**Student:** The Yang–Rice–Zhang propagator

$$G(\mathbf k,\omega)=\frac{g_t}{\omega-\xi_k-\Delta_k^2/(\omega+\xi^0_k)}$$

is supposed to give Fermi arcs. How can a contour of zero-energy poles just stop?

**Lecturer:** Let us solve the smallest model that has this propagator. Two poles need two levels. Set $\hbar=1$, measure energies from the chemical potential, and drop the label $k$. For each momentum and spin, couple a level $c$ to an auxiliary level $f$ with real $\Delta$:

$$H=\begin{pmatrix}\xi&\Delta\\ \Delta&-\xi^0\end{pmatrix}.$$

Assume that the coherent part of the electron operator is $\sqrt{g_t}\,c$, with $0<g_t\le1$. Then

$$G=g_t\left[(\omega-H)^{-1}\right]_{cc}=\frac{g_t(\omega+\xi^0)}{(\omega-\xi)(\omega+\xi^0)-\Delta^2},$$

which is your expression.

**Student:** You put the second level in by hand.

**Lecturer:** Yes, it is the premise. The eigenvalues of $H$ give the poles, and the residues give their weights:

$$E_\pm=\frac{\xi-\xi^0}{2}\pm R,\qquad R=\sqrt{\left(\frac{\xi+\xi^0}{2}\right)^2+\Delta^2},$$

$$Z_\pm=\frac{g_t}{2}\left[1\pm\frac{\xi+\xi^0}{2R}\right].$$

At zero frequency,

$$G(\mathbf k,0)=-\frac{g_t\,\xi^0}{\xi\xi^0+\Delta^2}.$$

So poles lie on $\xi\xi^0=-\Delta^2$, and zeros lie on $\xi^0=0$ wherever $\Delta\ne0$.

**Student:** A zero, from two positive weights?

**Lecturer:** On $\xi^0=0$ we have $E_+E_-=-\Delta^2$. The poles sit on opposite sides of $\omega=0$, and their contributions cancel.

**Student:** I still see no pocket.

**Lecturer:** Assume a square lattice of unit spacing with

$$\xi^0=-2t(\cos k_x+\cos k_y),\qquad \Delta=\frac{\Delta_0}{2}(\cos k_x-\cos k_y),\qquad \xi=\xi^0+m,$$

where $t$, $\Delta_0$ and $m$ are positive constants. Now $\xi^0=0$ is the umklapp surface $|k_x|+|k_y|=\pi$. Introduce polar coordinates through $\xi^0+m/2=-R\cos\theta$ and $\Delta=R\sin\theta$. Then

$$E_\pm=\frac m2\pm R,\qquad Z_-=g_t\cos^2\frac\theta2.$$

The lower band crosses zero on the circle $R=m/2$ and is empty inside it, so this is a hole pocket. In momentum space it reads

$$\cos k_{x,y}=a(1+\cos\theta)\pm b\sin\theta,\qquad a=\frac{m}{8t},\quad b=\frac{m}{2\Delta_0}.$$

Provided $a+\sqrt{a^2+b^2}<1$, there is one closed pocket in each quadrant of the zone.

**Student:** What fixes $m$?

**Lecturer:** A further premise: at hole doping $x$, the density $1-x$ equals twice the fraction of the zone where $G(\mathbf k,0)>0$. That region is the half zone $\xi^0<0$ with the four pockets removed. If each has area $A$, then $1-x=1-2A/\pi^2$, so

$$A=\left|\oint k_x\,dk_y\right|=\frac{\pi^2x}{2}.$$

For $a,b\ll1$ the pocket is an ellipse of area $2\pi ab$, which gives $m\simeq\sqrt{4\pi t\Delta_0x}$.

**Student:** Give me numbers, say for Ca$_{2-x}$Na$_x$CuO$_2$Cl$_2$ at $x=0.05$.

**Lecturer:** I take that doping and assume the rest, so the results belong to the model. Assume $t=150$ meV, $\Delta_0=100$ meV and $g_t=2x/(1+x)=0.0952$. Solving the area condition numerically gives $m=93.8$ meV, against 97.1 meV from the ellipse. Here are four points on the pocket. The last column inserts their momenta into the general formula for $Z_-$.

| $\theta$ | $k_x/\pi$ | $k_y/\pi$ | $\cos^2(\theta/2)$ | general $Z_-/g_t$ |
|---|---|---|---|---|
| $0$ | 0.450 | 0.450 | 1 | 1.000 |
| $\pi/3$ | 0.325 | 0.593 | 3/4 | 0.750 |
| $2\pi/3$ | 0.353 | 0.620 | 1/4 | 0.250 |
| $\pi$ | 1/2 | 1/2 | 0 | 0 |

At the antinode $(\pi,0)$ the poles lie at $E_-=-63.6$ meV and $E_+=157$ meV, so the spectrum there is gapped.

**Student:** Your last row lies on the umklapp surface. Is it a pole or a zero?

**Lecturer:** They cancel. On the zone diagonal $\Delta=0$, so $G=g_t/(\omega-\xi)$. The zero-energy state at $(\pi/2,\pi/2)$ is pure $f$ and has no electron weight.

**Student:** One dark point doesn't make an arc.

**Lecturer:** Then integrate the zero-energy spectral weight, $\int d^2k\,Z_-\,\delta(E_-)$, over one pocket. In the first quadrant

$$d^2k=\frac{R\,dR\,d\theta}{2t\Delta_0\sin k_x\sin k_y},$$

so the weight per unit $\theta$ is proportional to $\cos^2(\theta/2)/(\sin k_x\sin k_y)$. For a small pocket the sines tend to one, and the front half $|\theta|<\pi/2$, which faces the zone centre, carries the share

$$\frac1\pi\int_{-\pi/2}^{\pi/2}\cos^2\frac\theta2\,d\theta=\frac12+\frac1\pi,$$

or 81.8%. With our parameters and the sines kept, it carries 80.8%. That bright front is the arc.

The plot below shows the weight per unit $\theta$ around one pocket, normalized to a total of one, for $x=0.05$, $t=150$ meV and $\Delta_0=100$ meV, together with the small-pocket form $\cos^2(\theta/2)/\pi$. Keeping the sines flattens the maximum, but in both cases most of the weight lies on the front half, between the marked angles. Nothing ends abruptly there: the weight falls smoothly and vanishes only at $\theta=\pm\pi$, where the pocket touches the umklapp surface.

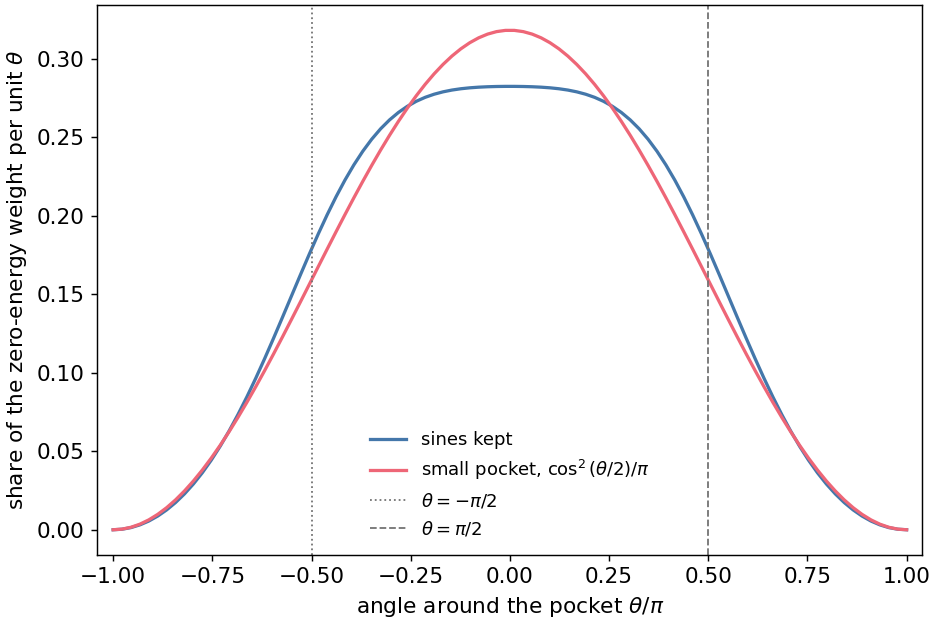

**Student:** And how much of this depends on your choice of dispersion?

**Lecturer:** The circle used a constant $\xi-\xi^0$. The formulas for $E_\pm$, $Z_\pm$ and $G(\mathbf k,0)$ hold for any real $\xi$, $\xi^0$ and $\Delta$ with $R>0$, the last wherever $\xi\xi^0+\Delta^2\ne0$. When one eigenvalue is zero, the trace makes the other $\xi-\xi^0$. Since $\xi\xi^0=-\Delta^2\le0$ there, the residue on a pocket is

$$Z=g_t\frac{\xi^0}{\xi^0-\xi}=g_t\frac{|\xi^0|}{|\xi^0|+|\xi|}.$$

The weight is therefore near $g_t$ where $|\xi|\ll|\xi^0|$, and small on the back side where $|\xi^0|\ll|\xi|$. The contour $E=0$ does not stop: its electron weight fades as it approaches the line of zeros.